# Why your log-log slope is not the average of two exponents

Dear colleague,

Your NO-annealed SiO2 film on SiC shows a threshold shift with two parts: a fast one, which I take to be already saturated, and a slow one that grows as a power of the stress time. You want to know which slope their sum has on a log-log plot. Below I first set out an attempt that is wrong, then repair it.

## The model and its conventions

Stress voltage and temperature are constant, and $t$ is the time since the stress began. $\Delta V$ is the magnitude of the threshold shift, read without recovery. Both parts have the same sign. The threshold is defined at a fixed surface potential, and electrostatics is linear in the trapped charge, so the two contributions add:

$$\Delta V(t)=C+S(t),\qquad S(t)=A\left(\frac{t}{t_0}\right)^{n},\qquad C,A,n>0 .$$

The reference time is $t_0=$ 1 s, so $A$ is a voltage: the slow part at $t=t_0$. "Saturated" means that $C$ does not change between the first reading and the end of the projection. The apparent exponent is the local slope

$$n_{\rm app}(t)=\frac{d\ln\Delta V}{d\ln t}.$$

For numbers I use a model film with assumed parameters: $n=$ 0.2, $A=$ 20 mV and $C=$ 60 mV. Readings are taken at $t_1=$ 1 s, $t_2=$ 100 s and $t_3=$ 10000 s. The lifetime $t_L$ is the time at which the shift reaches the criterion $V_L=$ 400 mV. All numerical results below belong to this model.

## Wrong attempt: its answer is false

> **Wrong from here to the end of this block.**
>
> The saturated part is constant, so its exponent is 0. The slow part has exponent $n$. The shift consists of these two parts, so its exponent is their mean:
>
> $$n_{\rm wrong}=\frac{0+n}{2}=\frac n2. \tag{W}$$
>
> For the model film this gives a slope of 0.100 at every stress time. A straight line of this slope through the last reading reaches the criterion at
>
> $$t_{\rm wrong}=t_3\left(\frac{V_L}{\Delta V(t_3)}\right)^{2/n},$$
>
> which is 2.09 × 10⁷ s.

## The symptom

Equation (W) does not contain $C$. Let $C$ shrink to zero: the shift becomes the pure power law $A(t/t_0)^n$, whose slope is $n$. Equation (W) still says $n/2$.

A second check needs no limit. Write the slow part as two equal halves, $S=S/2+S/2$. Nothing physical has changed, but the list of exponents is now $0,n,n$, and its mean is $2n/3$. A slope cannot depend on how we write the same sum.

The readings show the fault too. The model gives shifts of 80 mV, 110 mV and 186 mV at the three times. The mean slope between two readings is

$$m_{ij}=\frac{\ln[\Delta V(t_j)/\Delta V(t_i)]}{\ln(t_j/t_i)} .$$

It is 0.0696 between the first and second readings and 0.114 between the second and third. Equation (W) demands 0.100 for both. The first value lies below that and the second above it, so the curve bends upwards where (W) predicts a straight line.

## The faulty line

The fault is the word "so" before equation (W). An unweighted mean of exponents belongs to a different quantity, the geometric mean of the two parts:

$$\frac{d}{d\ln t}\ln\sqrt{C\,S(t)}=\frac12\left(0+n\right)=\frac n2 .$$

Logarithms turn products into sums, so exponents of factors add. The threshold shift is a sum of voltages, and the logarithm of a sum does not split in this way. Each exponent has to be weighted by the share of the total shift that its component carries.

## The mended derivation

Take any number of positive components $V_i$ with local exponents $n_i=d\ln V_i/d\ln t$. By the definition of $n_i$,

$$\frac{dV_i}{d\ln t}=n_iV_i .$$

These derivatives add, because the voltages add. Dividing by the total shift gives

$$n_{\rm app}=\frac{1}{\Delta V}\frac{d\Delta V}{d\ln t}
=\sum_i w_i n_i,\qquad w_i=\frac{V_i}{\Delta V},\qquad \sum_i w_i=1 .$$

This is the average that the wrong attempt was looking for. It passes the splitting test: two halves of the slow part carry half its weight each, and their contributions add up to the old one.

For our two components the saturated part contributes zero to the sum, but it does enter the total in the denominator. With the slow share $w=S/(C+S)$,

$$\boxed{\,n_{\rm app}(t)=n\,w(t)=\frac{n}{1+\dfrac{C}{A\,(t/t_0)^n}}\,}$$

Since $C$ and $S$ are positive, $0<w<1$, and therefore $0<n_{\rm app}<n$ at every finite time. For $C\to0$ the slope becomes $n$, as it must.

To see how the slope moves, differentiate the share. From $dS/d\ln t=nS$ follows $dw/d\ln t=n\,w(1-w)$, and hence

$$\frac{dn_{\rm app}}{d\ln t}=n_{\rm app}\,(n-n_{\rm app})>0 .$$

The slope rises steadily, and it tends to $n$ as $t\to\infty$ because $S$ then grows without bound. The time needed to come within a fraction $\delta$ of $n$ follows from $1-w=\delta$:

$$t_\delta=t_0\left[\frac{C}{A}\,\frac{1-\delta}{\delta}\right]^{1/n}.$$

For $\delta=$ 0.1 the model film needs 1.43 × 10⁷ s. This is later than its lifetime, computed below, so the film reaches the criterion before its apparent exponent has come that close to $n$.

## The size of the error in the slope

The wrong slope differs from the right one by the relative error

$$\varepsilon(t)=\frac{n/2}{n_{\rm app}(t)}-1=\frac{C-S(t)}{2S(t)} .$$

It vanishes when the two parts are equal, at

$$t_\times=t_0\left(\frac CA\right)^{1/n}.$$

Because $n_{\rm app}$ rises steadily, this is the single time at which (W) gives the right number. Before it the wrong slope is too large, and after it too small. For the model film:

| Stress time (s) | Slow share $w$ | Correct $n_{\rm app}$ | Wrong slope | Relative error $\varepsilon$ |
|---|---|---|---|---|
| 1 | 0.250 | 0.0500 | 0.100 | 1 |
| 100 | 0.456 | 0.0911 | 0.100 | 0.0972 |
| 243 | 1/2 | 0.100 | 0.100 | 0 |
| 10000 | 0.678 | 0.136 | 0.100 | −0.262 |

The slip also does damage in the other direction, when you infer $n$ from a measured slope. Equation (W) would tell you to double the slope. Doing so gives 0.100 at the first reading and 0.271 at the last, although the model has a single slow exponent, 0.2. The correct inversion is

$$n=n_{\rm app}\,\frac{\Delta V}{\Delta V-C}.$$

## The size of the error in the lifetime

For the correct projection, subtract the saturated part first and extrapolate the slow part alone. Setting $C+S(t_L)=V_L$, with $V_L>C$, gives

$$t_L=t_0\left(\frac{V_L-C}{A}\right)^{1/n},$$

which is 1.42 × 10⁶ s. The wrong attempt gave 2.09 × 10⁷ s, too long by a factor of 14.7.

Using the correct local slope at $t_3$ does not by itself cure the projection. A straight line with that slope reaches the criterion at

$$t_{\rm tan}=t_3\left(\frac{V_L}{\Delta V(t_3)}\right)^{1/n_{\rm app}(t_3)},$$

or 2.82 × 10⁶ s, still too long by a factor of 1.99. The reason is the sign of $dn_{\rm app}/d\ln t$: the log-log curve bends upwards, so it runs above its tangent and meets the criterion earlier. The line of slope $n/2$ is flatter than this tangent, since $t_3>t_\times$, and meets the criterion later still.

A straight line of slope $n$ through the last reading errs the other way. It is steeper than the curve at every finite time and reaches the criterion at 4.58 × 10⁵ s, which is too early. The two lines therefore bracket the lifetime:

$$t_3\left(\frac{V_L}{\Delta V(t_3)}\right)^{1/n}<t_L<t_3\left(\frac{V_L}{\Delta V(t_3)}\right)^{1/n_{\rm app}(t_3)} .$$

This holds for every $V_L>\Delta V(t_3)$ under the premises of the model.

The model curve meets the criterion between the line of slope $n$ and the tangent, while the wrong line of slope $n/2$ gets there last. Plotted on log-log axes is the shift from the last reading at $t_3=$ 10000 s onwards, together with the three straight-line projections through that reading. The parameters are held at $n=$ 0.2, $A=$ 20 mV and $C=$ 60 mV, and the horizontal line marks $V_L=$ 400 mV.

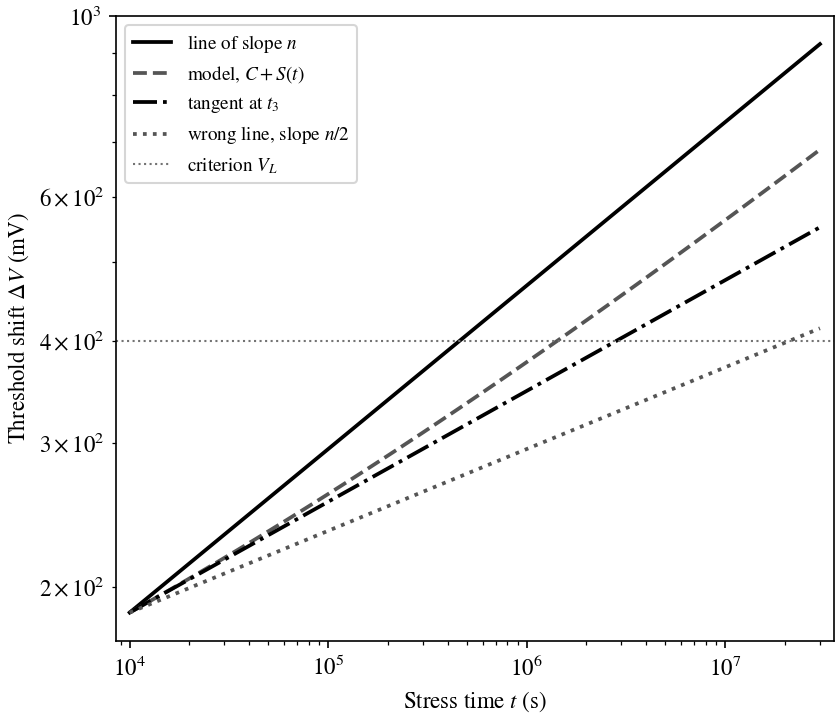

## Getting $C$ and $n$ from your readings

You can find the saturated part from three readings whose times have a common ratio, $r=t_2/t_1=t_3/t_2$. Write $V_1,V_2,V_3$ for the three total shifts. From one reading to the next the slow part grows by the factor $r^n$, while $C$ cancels in the differences:

$$\frac{V_3-V_2}{V_2-V_1}=r^n
\quad\Longrightarrow\quad
n=\frac{1}{\ln r}\ln\frac{V_3-V_2}{V_2-V_1}.$$

To find $C$, note that the slow parts form a geometric sequence, so $(V_1-C)(V_3-C)=(V_2-C)^2$. The terms in $C^2$ cancel, which leaves

$$C=\frac{V_1V_3-V_2^2}{V_1+V_3-2V_2}.$$

The denominator equals $S(t_1)(r^n-1)^2$ and is positive for $n>0$ and $r>1$. Applied to the three model shifts, the formulas return $n=$ 0.200 and $C=$ 60 mV, the values put in at the start. The remaining parameter follows from the first reading as $A=(V_1-C)(t_0/t_1)^n$, and with it you have everything that the formula for $t_L$ requires.